\section*{Isokinetic multiple time stepping for a polarisable gate oxide}

A polarisable gate-oxide model can represent each oxide ion by a heavy core and a light charged shell, joined by a stiff spring. The spring force $F_f$ is fast and cheap, and the force $F_s$ from all other charges is slow and costly. Multiple time stepping evaluates $F_f$ at a short inner step $\delta t$ and $F_s$ at a long outer step $\Delta t=n\,\delta t$. This tutorial shows how a plain scheme can resonate, derives a constrained scheme whose velocities stay bounded for every $\Delta t$, and proves that its equations of motion leave the positions distributed as $e^{-\beta V}$.

\subsection*{Premises}

The Cartesian coordinates $q_i$ of cores and shells have masses $m_i$ and forces $F_i=-\partial V/\partial q_i=F_{s,i}+F_{f,i}$. The potential $V(q)$ is smooth, $\beta=1/(k_BT)$, and $e^{-\beta V}$ can be normalised. The index $i$ is dropped where one coordinate suffices.

\subsection*{How a plain scheme resonates}

Take one coordinate with $F_f=-k_fq$ and $F_s=-k_sq$, where $k_f,k_s>0$. Let $\omega=\sqrt{k_f/m}$ and $\theta=\omega\Delta t$. The plain scheme applies half a slow kick, the fast motion solved in closed form, and half a slow kick. On the vector $(\omega q,v)$ these act as
\begin{equation}
A=\begin{pmatrix}1&0\\-\kappa/2&1\end{pmatrix}
\begin{pmatrix}\cos\theta&\sin\theta\\-\sin\theta&\cos\theta\end{pmatrix}
\begin{pmatrix}1&0\\-\kappa/2&1\end{pmatrix},\qquad
\kappa=\frac{k_s\Delta t}{m\omega}=\frac{k_s}{k_f}\theta .
\label{map}
\end{equation}
Each factor has determinant 1, so $\det A=1$. Multiplying out gives both diagonal elements as
\begin{equation}
h=\cos\theta-\tfrac{\kappa}{2}\sin\theta .
\label{trace}
\end{equation}
The eigenvalues therefore obey $(\mu-h)^2=h^2-1$. If $h<-1$, one of them has the modulus
\begin{equation}
|\mu|=-h+\sqrt{h^2-1}>1 ,
\label{growth}
\end{equation}
and motion along its eigenvector grows geometrically. For $0<\theta<\pi$, the half-angle formulas turn $h<-1$ into
\begin{equation}
\kappa>2\cot(\theta/2).
\label{window}
\end{equation}
As $\theta$ approaches $\pi$ from below, the right side tends to zero and the left side to $\pi k_s/k_f$. Every positive $k_s$ thus produces an unstable window just below half a fast period.

\subsection*{A kick at fixed kinetic energy}

Consider a momentum vector $p$ with a diagonal, positive mass matrix $M$. During a kick the positions, and hence the force vector $F\neq0$, are constant. To hold twice the kinetic energy, $\varepsilon=p\cdot M^{-1}p$, fixed, add a friction term:
\begin{equation}
\dot p=F-\alpha p,\qquad \alpha=\frac{F\cdot M^{-1}p}{\varepsilon}.
\label{kick}
\end{equation}
This $\alpha$ follows from $0=p\cdot M^{-1}\dot p=p\cdot M^{-1}F-\varepsilon\alpha$.

Define $s(t)$ by $s(0)=0$ and $\dot s=\exp\int_0^t\alpha\,dt'$. Then $\dot s(0)=1$, $\dot s>0$ and $\ddot s=\alpha\dot s$. It follows that
\begin{equation}
\frac{d}{dt}(p\,\dot s)=\dot s(\dot p+\alpha p)=F\dot s
\quad\Rightarrow\quad p(t)=\frac{p_0+F s(t)}{\dot s(t)} .
\label{psol}
\end{equation}
Inserting this $p$ into $\ddot s=\alpha\dot s$ gives a linear equation,
\begin{equation}
\ddot s=a+bs,\qquad a=\frac{F\cdot M^{-1}p_0}{\varepsilon},\qquad b=\frac{F\cdot M^{-1}F}{\varepsilon},
\end{equation}
whose solution with the stated initial values is
\begin{equation}
s(t)=\frac ab\left[\cosh(t\sqrt b)-1\right]+\frac{\sinh(t\sqrt b)}{\sqrt b}.
\label{ssol}
\end{equation}
If $F=0$, then $\alpha=0$ and $p$ stays constant.

\subsection*{One constraint for each coordinate}

A single constraint on the total kinetic energy would let one coordinate take energy from all the others. Instead, give each coordinate its own $L\ge1$ auxiliary velocities $y_k$ of mass $Q$, and impose
\begin{equation}
D\equiv mv^2+\frac{L}{L+1}\sum_{k=1}^{L}Qy_k^2=Lk_BT .
\label{constraint}
\end{equation}
Both terms are non-negative, so
\begin{equation}
|v|\le v_{\max}=\sqrt{Lk_BT/m}.
\label{bound}
\end{equation}

Further variables $z_k$, with the dimension of a rate, regulate the $y_k$. With $W>0$ an inertia of dimension energy times time squared, $\gamma>0$ a friction rate and $w_k$ independent Wiener processes, the equations of motion are
\begin{align}
\dot q&=v,\qquad \dot v=F/m-\lambda v,\qquad \dot y_k=-\lambda y_k-z_ky_k,\label{eom}\\
dz_k&=\frac{Qy_k^2-k_BT}{W}\,dt-\gamma z_k\,dt+\sqrt{\frac{2\gamma k_BT}{W}}\,dw_k .\label{noise}
\end{align}
Requiring $\dot D=0$ fixes the multiplier:
\begin{equation}
\lambda=\frac1D\left[Fv-\frac{L}{L+1}\sum_kQz_ky_k^2\right].
\label{lambda}
\end{equation}

\subsection*{Why the positions follow $e^{-\beta V}$}

The claim is that the following density is stationary:
\begin{equation}
\rho=\rho_0\prod_i\delta(D_i-Lk_BT),\qquad
\rho_0=\exp\Big[-\beta V-\frac{\beta W}{2}\sum_{i,k}z_{ik}^2\Big].
\label{rho}
\end{equation}

\emph{Friction and noise.} The last two terms of \eqref{noise} contribute to $\partial\rho/\partial t$, for each $z$,
\begin{equation}
\frac{\partial}{\partial z}(\gamma z\rho)+\frac{\gamma k_BT}{W}\frac{\partial^2\rho}{\partial z^2}=0 ,
\end{equation}
because $\partial\rho/\partial z=-\beta Wz\rho$.

\emph{The remaining flow.} Call its velocity field $g$. Each $D_i$ is conserved, so the delta functions are carried along unchanged. It remains to show that $\nabla\cdot(\rho_0g)=0$ at $D_i=Lk_BT$, which is equivalent to $\nabla\cdot g=-g\cdot\nabla\ln\rho_0$.

For one coordinate, collect $u=(v,y_1,\dots,y_L)$. The field contains $-\lambda u$, with divergence $-(L+1)\lambda-u\cdot\nabla_u\lambda$. In \eqref{lambda}, the part $Fv/D$ is homogeneous of degree $-1$ in $u$, and the rest is of degree 0. Euler's theorem then gives $u\cdot\nabla_u\lambda=-Fv/D$. The terms $-z_ky_k$ add $-\sum_kz_k$, while $\dot q$ and the remaining part of $\dot z_k$ add nothing. Hence
\begin{align}
\nabla\cdot g&=-(L+1)\lambda+\frac{Fv}{D}-\sum_kz_k\nonumber\\
&=-\frac{LFv}{D}+\sum_kz_k\left(\frac{LQy_k^2}{D}-1\right).
\label{div}
\end{align}
The factor $L/(L+1)$ in the constraint has cancelled the prefactor $L+1$ in the last sum. Setting $D=Lk_BT$ and summing over coordinates yields
\begin{equation}
\nabla\cdot g=\beta\sum_i\Big[-F_iv_i+\sum_kz_{ik}(Qy_{ik}^2-k_BT)\Big]=-g\cdot\nabla\ln\rho_0 .
\end{equation}
The last equality holds because $-\sum_iF_iv_i$ is the rate of change of $V$, and $z_{ik}(Qy_{ik}^2-k_BT)$ is that of $Wz_{ik}^2/2$ under $g$. So $\rho$ is stationary.

The integrals of \eqref{rho} over $v$, $y$ and $z$ do not depend on $q$. The position density is therefore
\begin{equation}
P(q)\propto e^{-\beta V(q)} .
\label{boltz}
\end{equation}
If the motion is ergodic with respect to $\rho$, time averages of functions of position equal canonical averages.

The velocities are distributed differently. In mass-scaled variables, \eqref{constraint} describes a uniformly covered sphere in $L+1$ dimensions, so each squared component has the same mean and
\begin{equation}
\langle mv^2\rangle=\frac{L}{L+1}k_BT .
\label{kin}
\end{equation}
A thermometer based on $v$ must use this value in place of $k_BT$.

\subsection*{The time step}

The multiplier \eqref{lambda} is a sum of contributions from $F_s$, $F_f$ and the $z_k$. The motion can thus be split into parts that each conserve $D$.

\textbf{Kick} $\mathcal K_F(t)$. Apply \eqref{psol} with $\varepsilon=Lk_BT$ to the momentum vector whose entries are $mv$ and $LQy_k/(L+1)$. Its masses are $m$ and $LQ/(L+1)$, and the force acts on the first entry alone. Then $a=Fv_0/(Lk_BT)$ and $b=F^2/(mLk_BT)$. With $\eta=Ft/(mv_{\max})$, so that $\eta^2=bt^2$, the solution becomes
\begin{equation}
\frac{v(t)}{v_{\max}}=\frac{v_0/v_{\max}+\tanh\eta}{1+(v_0/v_{\max})\tanh\eta},\qquad
y_k(t)=\frac{y_k(0)}{\cosh\eta+(v_0/v_{\max})\sinh\eta}.
\label{tanh}
\end{equation}

\textbf{Drift} $\mathcal A(t)$. Set $q\to q+vt$ at fixed velocities.

\textbf{Scaling} $\mathcal S(t)$. At fixed $z_k$, set $v\to v/S$ and $y_k\to y_ke^{-z_kt}/S$, where
\begin{equation}
S^2=\frac{1}{Lk_BT}\left[mv^2+\frac{L}{L+1}\sum_kQy_k^2e^{-2z_kt}\right].
\label{scale}
\end{equation}
This choice restores $D=Lk_BT$. Differentiating $\ln S$ reproduces the $z_k$ part of $\lambda$, so the map solves that part of the motion.

\textbf{Regulator} $\mathcal B(t)$ \textbf{and noise} $\mathcal O(t)$. The first sets $z_k\to z_k+t(Qy_k^2-k_BT)/W$. The second sets $z_k\to z_ke^{-\gamma t}+\xi_k\sqrt{(1-e^{-2\gamma t})k_BT/W}$, with independent standard normal numbers $\xi_k$. Neither changes $D$.

With $\mathcal T(\delta t)=\mathcal B(\tfrac{\delta t}2)\mathcal S(\tfrac{\delta t}2)\mathcal O(\delta t)\mathcal S(\tfrac{\delta t}2)\mathcal B(\tfrac{\delta t}2)$, one outer step is
\begin{equation}
\mathcal K_{F_s}(\tfrac{\Delta t}2)\Big[\mathcal K_{F_f}(\tfrac{\delta t}2)\,\mathcal A(\tfrac{\delta t}2)\,\mathcal T(\delta t)\,\mathcal A(\tfrac{\delta t}2)\,\mathcal K_{F_f}(\tfrac{\delta t}2)\Big]^n\mathcal K_{F_s}(\tfrac{\Delta t}2).
\label{step}
\end{equation}
Every factor keeps \eqref{constraint}, so in exact arithmetic \eqref{bound} holds for any $\Delta t$. The drifts of one outer step add up to the time $\Delta t$, which gives
\begin{equation}
|q(t+\Delta t)-q(t)|\le v_{\max}\Delta t .
\label{move}
\end{equation}
Velocities cannot grow beyond their bound, and displacements grow at most linearly with the number of steps. In this sense the scheme is free of resonance. The density \eqref{boltz} was proved for the differential equations; at finite steps the sampled density may deviate from it.

\subsection*{Numerical illustration: one oxide shell}

Consider one coordinate of a shell in the gate-oxide model at 1000~K, with its core held at rest. The assumed shell mass is 0.2~amu, and the assumed force constants are $k_f=$ 30~eV/\AA$^2$ and $k_s=$ 3~eV/\AA$^2$. The outer step is 2.5~fs, and $L=$ 4.

\textbf{Plain scheme.} Here $\theta=$ 3.008, which lies below $\pi$, and $\kappa=$ 0.301 exceeds the right side of \eqref{window}, which is 0.134. The step is in the unstable window. Equation \eqref{growth} gives $|\mu|=$ 1.161 per outer step, or a factor of 1720 after 50 steps. Let the shell start on the growing eigenvector with speed $v_0=\sqrt{k_BT/m}=$ 0.0645~\AA/fs. Its speed then passes $v_{\max}=$ 0.129~\AA/fs once the step number exceeds $\ln(v_{\max}/v_0)/\ln|\mu|=$ 4.65, that is, at the fifth step.

The unstable window widens and its peak rises as the slow force constant grows, but its upper edge stays at half a fast period, 2.61 fs. The curves show the larger eigenvalue modulus $|\mu|$ of the plain scheme against the outer step for three values of $k_s$, with the shell mass fixed at 0.2 amu and $k_f$ at 30 eV/\AA$^2$. Outside the window $|\mu|=1$.

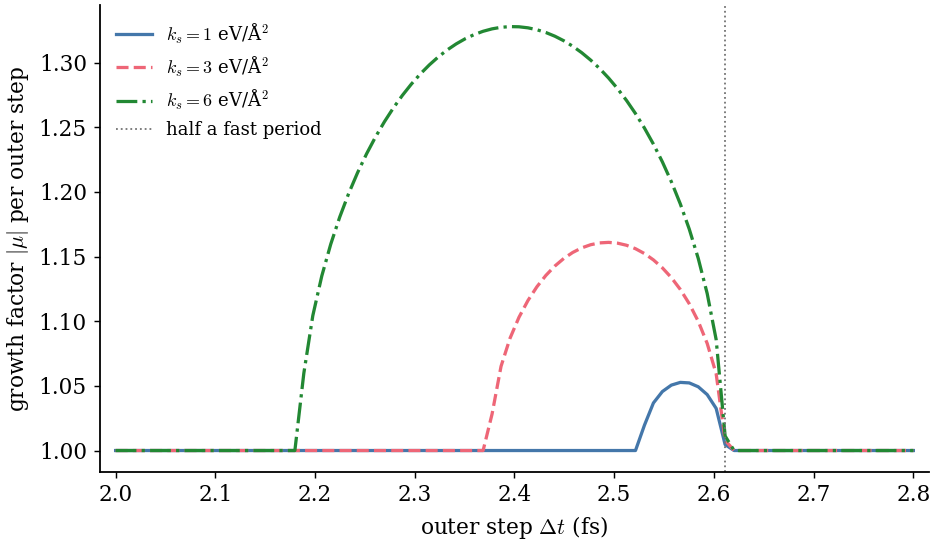

\textbf{Isokinetic scheme.} Now let the shell have velocity $+v_0$ and sit 0.1~\AA\ from its rest position on the negative side. The slow force is $F_s=$ 0.300~eV/\AA. A plain half kick would raise the velocity to 0.0826~\AA/fs. The isokinetic half kick \eqref{tanh}, with $\eta=$ 0.140, gives 0.0771~\AA/fs. However many steps follow, the speed stays at or below $v_{\max}$, and by \eqref{move} the shell moves at most 0.322~\AA\ per outer step.

\textbf{Target distribution.} For this harmonic shell, \eqref{boltz} is a Gaussian with root-mean-square displacement $\sqrt{k_BT/(k_f+k_s)}=$ 0.0511~\AA. The bound on the move per outer step is larger than this width, so bounded velocities do not by themselves establish accurate sampling at this $\Delta t$.